Curvy steps: inferring the parameters of stretched H₂

1. Parametrisation

Take Hartree–Fock theory in a real basis with positive definite overlap matrix S. Each spin has a Fock matrix F = ∂E/∂P and a symmetric density matrix P, with PSP = P and Tr PS equal to its electron number. A curvy step with real antisymmetric X is

P(X) = exp(−XS) P exp(SX) = UPUᵀ,  U = exp(−XS).  (1)

From exp(SX) S = S exp(XS) follows UᵀSU = S. Hence P(X) is symmetric, P(X)SP(X) = UPSPUᵀ = P(X), and Tr P(X)S = Tr PS.

Define [A,B]_S = ASB − BSA. Then dP(λX)/dλ = [P(λX),X]_S, so

P(X) = P + [P,X]_S + ½[[P,X]_S,X]_S + …  (2)

If P, S and X have a bounded number of nonzero entries per row, the cost of any fixed order is linear in the basis size. To first order, by cyclicity of the trace,

dE = Σ_spin Tr(GX),  G = FPS − SPF.  (3)

Choose orbitals C with CᵀSC = 1 and P = CnCᵀ, where n is diagonal with entries 1 (occupied, i) and 0 (virtual, a). For X = CκCᵀ, [P,X]_S = C(nκ − κn)Cᵀ. The bracket has elements (n_p − n_q)κ_pq, so at first order only the occupied–virtual block acts. Keep that block alone. Where G = 0, the orbitals can be chosen with CᵀFC = diag(ε), and (2) gives

Tr F(P(X) − P) = Σ_ia (ε_a − ε_i)κ_ia² + O(κ⁴).

At frozen F the Hessian is therefore diagonal, 2(ε_a − ε_i) per spin.

2. Model

H₂ at a bond length of 2 Å has one normalised, positive 1s function per atom, with overlap s. The symmetry orbitals are

g = (1, 1)ᵀ/√(2(1 + s)),  u = (1, −1)ᵀ/√(2(1 − s)).

Start both spins from P₀ = ggᵀ, where inversion symmetry gives G = 0. Take

X = θ(guᵀ − ugᵀ),  X₂₁ = −X₁₂ = θ/√(1 − s²).

Since −XSg = θu and −XSu = −θg, step (1) turns g into g cos θ + u sin θ. Path + rotates both spins by θ; path − rotates them by θ and −θ.

Electrons of opposite spin in orbitals φ and χ have E = h_φφ + h_χχ + (φφ|χχ) + const, with one-electron Hamiltonian h and repulsion integrals in chemists' notation. Integrals with an odd number of factors u vanish. Put t = sin²θ, w = t(1 − t), J = (gg|uu), K = (gu|gu). Then

E± = 2(1 − t)h_gg + 2t h_uu + (1 − t)²(gg|gg) + t²(uu|uu) + 2w(J ± 2·K) + const.

The Fock matrix F₀ at P₀ has ε_g = h_gg + (gg|gg) and ε_u = h_uu + 2·J − K. With Δ = ε_u − ε_g, the energy changes y± = E±(θ) − E(0) become

y± = ½H± w + Dt²,  (4)
H₊ = 4(Δ − J + 3·K),  H₋ = 4(Δ − J − K),
D = 2(h_uu − h_gg) + (uu|uu) − (gg|gg).

H± are the full curvatures at θ = 0, and D is the energy change at θ = π/2. The frozen-Fock change is

W = 2 Tr F₀(P(X) − P₀) = 2Δt,  (5)

with curvature 4Δ.

3. Data

These values are made for the exercise and rounded to q = 0.01 eV. At θ = 0.3 rad:

W = 1.80 eV
y₊ = 2.81 eV
y₋ = -1.68 eV
Γ = G₁₂ on path + = 4.17 eV

At θ = π/2: D = 6.60 eV.

Find Δ, J, K and s with their errors, and decide whether P₀ is a minimum.

4. Inversion

From (4) and (5),

Δ = W/(2t),  H± = 2(y± − Dt²)/w,
K = (H₊ − H₋)/16,  J = Δ − (H₊ + 3H₋)/16.

Steps along one generator add, so (3) applies at any θ and gives dy₊/dθ = 4Γ/√(1 − s²). Differentiating (4) and eliminating H₊ gives dy₊/dθ = 4N/sin 2θ, where N = y₊ cos 2θ + Dt². Thus

s = √(1 − (Γ sin 2θ/N)²).

5. Error propagation

Take θ as error-free and the rounding errors as independent and uniform within ±q/2. Each has standard deviation σ = q/√12 = 0.0029 eV. The linear formulas give

δΔ = δW/(2t),  δH± = 2(δy± − t²δD)/w,
δK = (δy₊ − δy₋)/(8w),
δJ = δΔ − (δy₊ + 3δy₋ − 4t²δD)/(8w).

To first order, δs = [(1 − s²)/s](δN/N − δΓ/Γ). Variances of independent terms add:

σ_Δ = σ/(2t),  σ_H = 2σ√(1 + t⁴)/w,  σ_K = √2 σ/(8w),
σ_J² = σ_Δ² + σ²(10 + 16t⁴)/(64w²),
σ_s = σ[(1 − s²)/s] √((cos²2θ + t⁴)/N² + 1/Γ²).

The model's parameters are

Δ = 10.305 ± 0.017 eV
J = 14.119 ± 0.022 eV
K = 7.042 ± 0.006 eV
s = 0.112 ± 0.011

Δ and J share δW; their correlation coefficient is σ_Δ/σ_J = 0.76. For small steps σ_Δ, σ_J and σ_K grow as θ⁻², and σ_K is smallest at θ = π/4. The overlap has the largest relative error of the four: the relative error of Γ/N is magnified by (1 − s²)/s² = 78.

6. Stability

The frozen curvature 4Δ = 41.2 eV is positive. The full curvatures are

H₊ = 69.25 ± 0.07 eV,  H₋ = -43.42 ± 0.07 eV.

Their signs differ, so P₀ is a saddle point. With H₋ < 0 and D > 0, (4) has its minimum along path − at

t* = −H₋/(4D − 2H₋) = 0.383,  y* = −H₋²/(16D − 8H₋).

Because y₋ is stationary there, the shift of t* drops out at first order:

δy* = r δy₋ + (t*² − rt²)δD,  r = t*(1 − t*)/w = 2.97.

The spin-polarised state of the model thus lies 4.162 ± 0.009 eV below P₀.

Only y₋ dips below zero, reaching y* at θ = 0.67 rad; the frozen-Fock change W, which is the same on both paths, rises throughout and misses the instability. The curves show (4) and (5) against θ, with D as given and with Δ and H± fixed at the values inferred from the data marked at θ = 0.3 rad. The two paths meet again at θ = π/2, where y± = D = 6.60 eV while W has climbed to 2Δ = 20.6 eV.

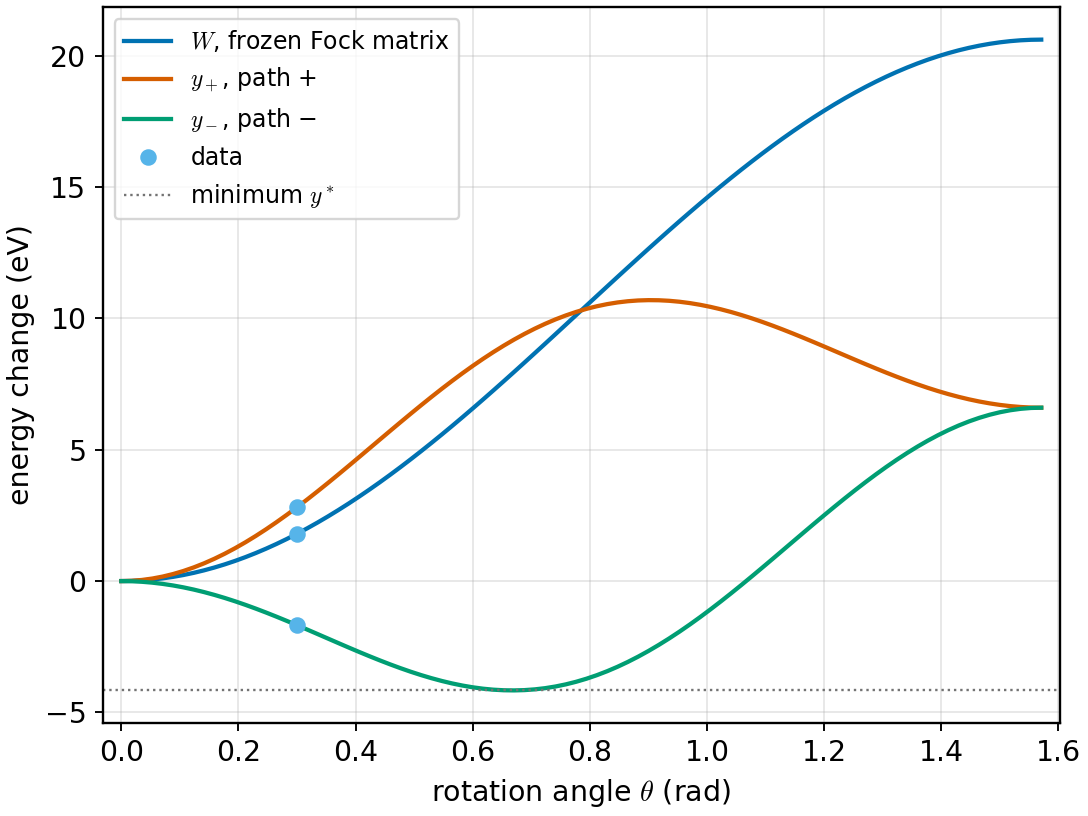

